\section*{Nonlocal electron kinetics in total energy}

\subsection*{Premises and conventions}

Electrons of mass $m$ and charge $-e$ move in a stationary, time-averaged potential $\phi(\mathbf r)$. Define
\begin{equation}
U(\mathbf r)=-e\phi(\mathbf r),\qquad w=\tfrac12 mv^2,\qquad \varepsilon=w+U(\mathbf r),
\end{equation}
with $U=0$ at the potential maximum. Temperatures are in energy units. The premises are:
\begin{enumerate}
\item $U$ is smooth. Electrons with $\varepsilon<\varepsilon_w$ are trapped: their accessible volume $U(\mathbf r)<\varepsilon$ is bounded, connected and does not touch a wall.
\item Elastic scattering turns the velocity at fixed $w$. With $\boldsymbol\Omega=\mathbf v/v$,
\begin{equation}
C[f]=\int K(w,\boldsymbol\Omega\cdot\boldsymbol\Omega')\,\bigl[f(\mathbf r,v\boldsymbol\Omega')-f(\mathbf r,v\boldsymbol\Omega)\bigr]\,d\Omega',\qquad K>0 .
\end{equation}
\item All processes that change $\varepsilon$, and all production and loss of electrons, are collected in $Q[f]$. Their characteristic rate is $\nu_\varepsilon$.
\item The solution has a regular expansion in $\delta=\nu_\varepsilon/\nu$, where $\nu=\int K(1-\boldsymbol\Omega\cdot\boldsymbol\Omega')\,d\Omega'$ is the momentum-transfer rate.
\end{enumerate}
The stationary kinetic equation is
\begin{equation}
\mathcal L f=C[f]+Q[f],\qquad
\mathcal L=\mathbf v\cdot\nabla-\frac1m\nabla U\cdot\frac{\partial}{\partial\mathbf v}.
\label{eq:kin}
\end{equation}

Let $\lambda=v/\nu$, and let $L$ be the size of the plasma. The energy relaxation length is defined with the spatial diffusion coefficient $v^2/(3\nu)$:
\begin{equation}
\lambda_\varepsilon=\sqrt{\frac{v^2}{3\nu\,\nu_\varepsilon}}=\frac{\lambda}{\sqrt{3\delta}} .
\label{eq:lam}
\end{equation}
At fixed $\lambda/L$, the limit $\lambda_\varepsilon/L\to\infty$ is therefore the limit $\delta\to0$. The derivation needs no condition $\lambda\ll L$.

\subsection*{Step 1: the leading order depends on $\varepsilon$ alone}

Write $f=f^{(0)}+f^{(1)}+\dots$ in powers of $\delta$. At order zero $Q$ drops out:
\begin{equation}
\mathcal L f^{(0)}=C[f^{(0)}].
\label{eq:zero}
\end{equation}
Multiply by $f^{(0)}\,\delta_{\rm D}(w+U-\varepsilon)$, with $\delta_{\rm D}$ the Dirac function, and integrate over phase space.

\emph{Left side.} Total energy is conserved by the streaming,
\begin{equation}
\mathcal L(w+U)=\mathbf v\cdot\nabla U-\nabla U\cdot\mathbf v=0 ,
\end{equation}
so the integrand equals $\mathcal L\bigl[\tfrac12 (f^{(0)})^2\delta_{\rm D}\bigr]$. The operator $\mathcal L$ is a phase-space divergence, because $\mathbf v$ does not depend on $\mathbf r$ and $\nabla U$ does not depend on $\mathbf v$. The energy shell of a trapped electron is bounded and touches no wall. The integral vanishes.

\emph{Right side.} $K$ is symmetric under $\boldsymbol\Omega\leftrightarrow\boldsymbol\Omega'$. Averaging the expression with its exchanged copy gives, at each $\mathbf r$ and $v$,
\begin{equation}
\int f\,C[f]\,d\Omega=-\frac12\iint K\,\bigl[f(v\boldsymbol\Omega')-f(v\boldsymbol\Omega)\bigr]^2d\Omega\,d\Omega'\le0 .
\label{eq:diss}
\end{equation}
The integral of this nonpositive quantity over the shell is zero, so the bracket vanishes on the shell: $f^{(0)}$ is isotropic. Write it as $f^{(0)}(\mathbf r,\varepsilon)$. Then $C[f^{(0)}]=0$, and (\ref{eq:zero}) becomes
\begin{equation}
\mathbf v\cdot\nabla\big|_{\varepsilon}f^{(0)}=0\quad\text{for every direction of }\mathbf v .
\end{equation}
Hence $\nabla|_\varepsilon f^{(0)}=0$. Since the accessible volume is connected, $f^{(0)}=f^{(0)}(\varepsilon)$.

\subsection*{Step 2: normalisation}

For an isotropic distribution,
\begin{equation}
d^3v\to4\pi v^2dv=4\pi\sqrt2\,m^{-3/2}\sqrt w\,dw .
\label{eq:measure}
\end{equation}
Define the electron energy probability function (EEPF)
\begin{equation}
f_0(\varepsilon)=4\pi\sqrt2\,m^{-3/2}f^{(0)}(\varepsilon).
\end{equation}
The number of electrons per volume in $dw$ is then $f_0\sqrt w\,dw$. From here on, $Q$ is written in this normalisation.

\subsection*{Step 3: the averaged equation}

At first order in $\delta$,
\begin{equation}
\mathcal L f^{(1)}-C[f^{(1)}]=Q[f^{(0)}].
\end{equation}
Multiply by $\delta_{\rm D}(w+U-\varepsilon)$ and integrate over phase space. The streaming term vanishes as in Step 1. The collision term vanishes because the symmetry of $K$ gives $\int C[f]\,d\Omega=0$. With (\ref{eq:measure}) there remains
\begin{equation}
\int_{U(\mathbf r)<\varepsilon}\sqrt{\varepsilon-U(\mathbf r)}\;Q[f_0]\big|_{w=\varepsilon-U(\mathbf r)}\,d^3r=0 .
\label{eq:solv}
\end{equation}
This condition determines the energy dependence that Step 1 left open.

Now specify $Q$. Let heating by the rf field act as diffusion in energy with coefficient $D(\mathbf r,w)$. Let collisions with small losses remove energy at the rate $V(\mathbf r,w)$. Let excitation with threshold $\varepsilon^*$ have frequency $\nu^*(\mathbf r,w)$, with $\nu^*=0$ for $w<\varepsilon^*$. Let $s(\mathbf r,w)$ be the net isotropic source from ionisation, attachment and detachment. Then
\begin{align}
\sqrt w\,Q[f_0]={}&\frac{\partial}{\partial w}\left[\sqrt w\left(D\frac{\partial f_0}{\partial w}+Vf_0\right)\right]-\sqrt w\,\nu^*(w)f_0(\varepsilon)\nonumber\\
&+\sqrt{w+\varepsilon^*}\,\nu^*(w+\varepsilon^*)f_0(\varepsilon+\varepsilon^*)+\sqrt w\,s .
\label{eq:Q}
\end{align}
The gain term is written for $\varepsilon+\varepsilon^*<\varepsilon_w$, so that the electrons before the collision are trapped too.

For any $A(\mathbf r,w)$ define, with the constant plasma volume $\mathcal V$,
\begin{equation}
\overline A(\varepsilon)=\frac1{\mathcal V}\int_{U(\mathbf r)<\varepsilon}\sqrt{\varepsilon-U(\mathbf r)}\,A(\mathbf r,\varepsilon-U(\mathbf r))\,d^3r .
\end{equation}
Insert (\ref{eq:Q}) into (\ref{eq:solv}).
\begin{itemize}
\item At fixed $\mathbf r$, $\partial/\partial w=\partial/\partial\varepsilon$. The derivative may be taken outside the integral: the contribution of the moving boundary $U=\varepsilon$ contains $\sqrt w\,D$ and $\sqrt w\,V$ at $w=0$, which are taken to vanish there.
\item The gain integral runs over $U<\varepsilon$, whereas $\overline{\nu^*}(\varepsilon+\varepsilon^*)$ runs over $U<\varepsilon+\varepsilon^*$. In the extra region the kinetic energy $\varepsilon+\varepsilon^*-U$ is below $\varepsilon^*$ and $\nu^*=0$, so the two integrals agree.
\end{itemize}
The result is the nonlocal kinetic equation
\begin{equation}
\boxed{\;\frac{d}{d\varepsilon}\left[\overline D\,\frac{df_0}{d\varepsilon}+\overline V f_0\right]-\overline{\nu^*}(\varepsilon)f_0(\varepsilon)+\overline{\nu^*}(\varepsilon+\varepsilon^*)f_0(\varepsilon+\varepsilon^*)+\overline s(\varepsilon)=0\;}
\end{equation}
Position has disappeared. It enters through the averages over the accessible volume.

\subsection*{Step 4: density}

Integrating $f_0\sqrt w\,dw$ at fixed $\mathbf r$ up to $\varepsilon_w$ gives the trapped density. From here on the model well has $\varepsilon_w\to\infty$, so all electrons are trapped and
\begin{equation}
\boxed{\;n(\mathbf r)=\int_{U(\mathbf r)}^{\infty}f_0(\varepsilon)\sqrt{\varepsilon-U(\mathbf r)}\,d\varepsilon\;}
\label{eq:n}
\end{equation}
The density depends on position through $U$ alone. Differentiation, with a vanishing boundary term, gives
\begin{equation}
\frac{dn}{dU}=-\frac12\int_U^\infty\frac{f_0(\varepsilon)}{\sqrt{\varepsilon-U}}\,d\varepsilon,\qquad
T_s\equiv-\frac{n}{dn/dU}.
\label{eq:Ts}
\end{equation}
With the effective temperature $T_{\rm eff}=\tfrac23\langle w\rangle$,
\begin{equation}
nT_{\rm eff}=\frac23\int_U^\infty f_0(\varepsilon)(\varepsilon-U)^{3/2}d\varepsilon
\quad\Rightarrow\quad\frac{d(nT_{\rm eff})}{dU}=-n .
\label{eq:force}
\end{equation}
This is the electron force balance $\nabla(nT_{\rm eff})=-n\nabla U$, with $T_{\rm eff}$ free to vary in space.

\subsection*{Step 5: when the Boltzmann relation holds}

\emph{Maxwellian $f_0$ is sufficient.} For
\begin{equation}
f_0=\frac{2n_0}{\sqrt\pi\,T^{3/2}}\,e^{-\varepsilon/T},
\label{eq:max}
\end{equation}
the substitution $\varepsilon=w+U$ and $\int_0^\infty\sqrt w\,e^{-w/T}dw=\tfrac12\sqrt\pi\,T^{3/2}$ give $n=n_0e^{-U/T}$.

\emph{It is also necessary}, if the relation holds for all $U\ge0$. Divide $dn/dU$ by $\sqrt{U-\varepsilon}$, integrate over $U$ from $\varepsilon$ to $\infty$, and exchange the order of integration:
\begin{equation}
\int_\varepsilon^\infty\frac{dn/dU}{\sqrt{U-\varepsilon}}\,dU
=-\frac12\int_\varepsilon^\infty f_0(\varepsilon')\underbrace{\int_\varepsilon^{\varepsilon'}\frac{dU}{\sqrt{(\varepsilon'-U)(U-\varepsilon)}}}_{=\,\pi}\,d\varepsilon' .
\end{equation}
Put $U=\varepsilon+u$ on the left and differentiate with respect to $\varepsilon$:
\begin{equation}
f_0(\varepsilon)=\frac2\pi\int_0^\infty\frac{n''(\varepsilon+u)}{\sqrt u}\,du .
\end{equation}
The function $n(U)$ thus fixes $f_0$. Inserting $n=n_0e^{-U/T}$ returns (\ref{eq:max}).

\subsection*{Step 6: bi-Maxwellian EEPF}

Let a cold and a hot group, $j=c,h$, have densities $n_j$ at $U=0$:
\begin{equation}
f_0(\varepsilon)=\sum_{j}\frac{2n_j}{\sqrt\pi\,T_j^{3/2}}\,e^{-\varepsilon/T_j}.
\end{equation}
Equation (\ref{eq:n}) is linear in $f_0$, so
\begin{equation}
n(U)=n_ce^{-U/T_c}+n_he^{-U/T_h}.
\label{eq:bi}
\end{equation}
With the local weights $g_j=n_je^{-U/T_j}/n(U)$,
\begin{equation}
T_{\rm eff}=\sum_jg_jT_j,\qquad\frac1{T_s}=\sum_j\frac{g_j}{T_j},\qquad
\frac{dT_{\rm eff}}{dU}=\frac{T_{\rm eff}}{T_s}-1\ge0 .
\end{equation}
The derivative follows from (\ref{eq:force}). The sign follows because an arithmetic mean is at least as large as the harmonic mean with the same weights. For $T_c\ne T_h$ the inequality is strict: electrons are hotter where $U$ is higher.

\subsection*{Illustration: capacitive O$_2$ discharge}

Take a model O$_2$ discharge at 10 mTorr. The assumed parameters are a gas temperature of 300 K, an energy-independent momentum-transfer cross section of 10⁻¹⁵ cm$^2$, a ratio $\delta$ of 0.001, and a gap $L$ of 4 cm. The ideal-gas density $N$ is 3.22 × 10¹⁴ cm$^{-3}$. Then $\lambda=1/(N\sigma)$ is 3.11 cm, and (\ref{eq:lam}) gives $\lambda_\varepsilon$ equal to 56.7 cm. The ratio $\lambda_\varepsilon/L$ is 14.2, so the model is in the nonlocal regime.

The EEPF is prescribed as bi-Maxwellian, with assumed temperatures $T_c$ of 1 eV and $T_h$ of 4 eV, and assumed midplane densities $n_c$ of 9 × 10⁹ cm$^{-3}$ and $n_h$ of 10⁹ cm$^{-3}$. Consider the point where $U$ has the assumed value 6 eV.

\begin{center}
\begin{tabular}{lcc}
 & midplane & point considered\\ \hline
$n$ (cm$^{-3}$) & 1.00 × 10¹⁰ & 2.45 × 10⁸\\
hot fraction $g_h$ & 0.100 & 0.909\\
$T_{\rm eff}$ (eV) & 1.30 & 3.73\\
$T_s$ (eV) & 1.08 & 3.14
\end{tabular}
\end{center}

A Boltzmann relation with the midplane $T_{\rm eff}$ would give 9.90 × 10⁷ cm$^{-3}$ at this point. The nonlocal density (\ref{eq:bi}) is larger by a factor of 2.48.

The potential energy $U$ is varied in the plot of the density, with $T_c$ fixed at 1 eV, $T_h$ at 4 eV, $n_c$ at 9 × 10⁹ cm$^{-3}$ and $n_h$ at 10⁹ cm$^{-3}$. The nonlocal density at first falls slightly below the Boltzmann relation with the midplane $T_{\rm eff}$, then crosses it and lies increasingly far above it. At large $U$ it approaches the density of the hot group alone.

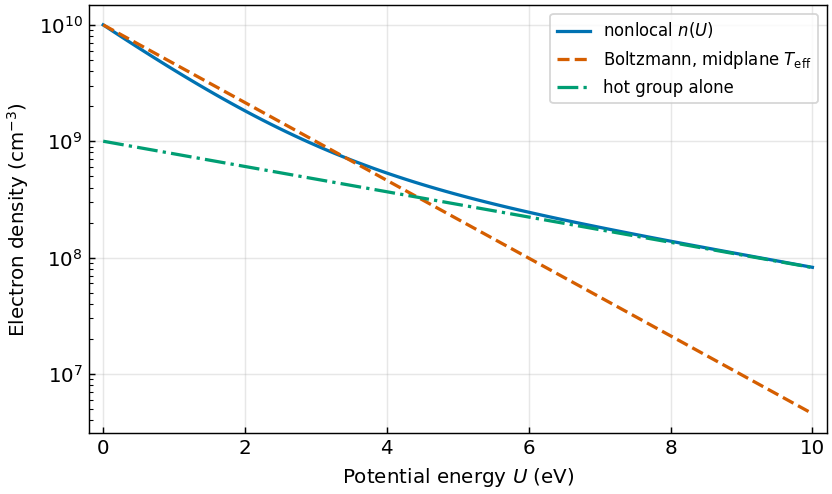

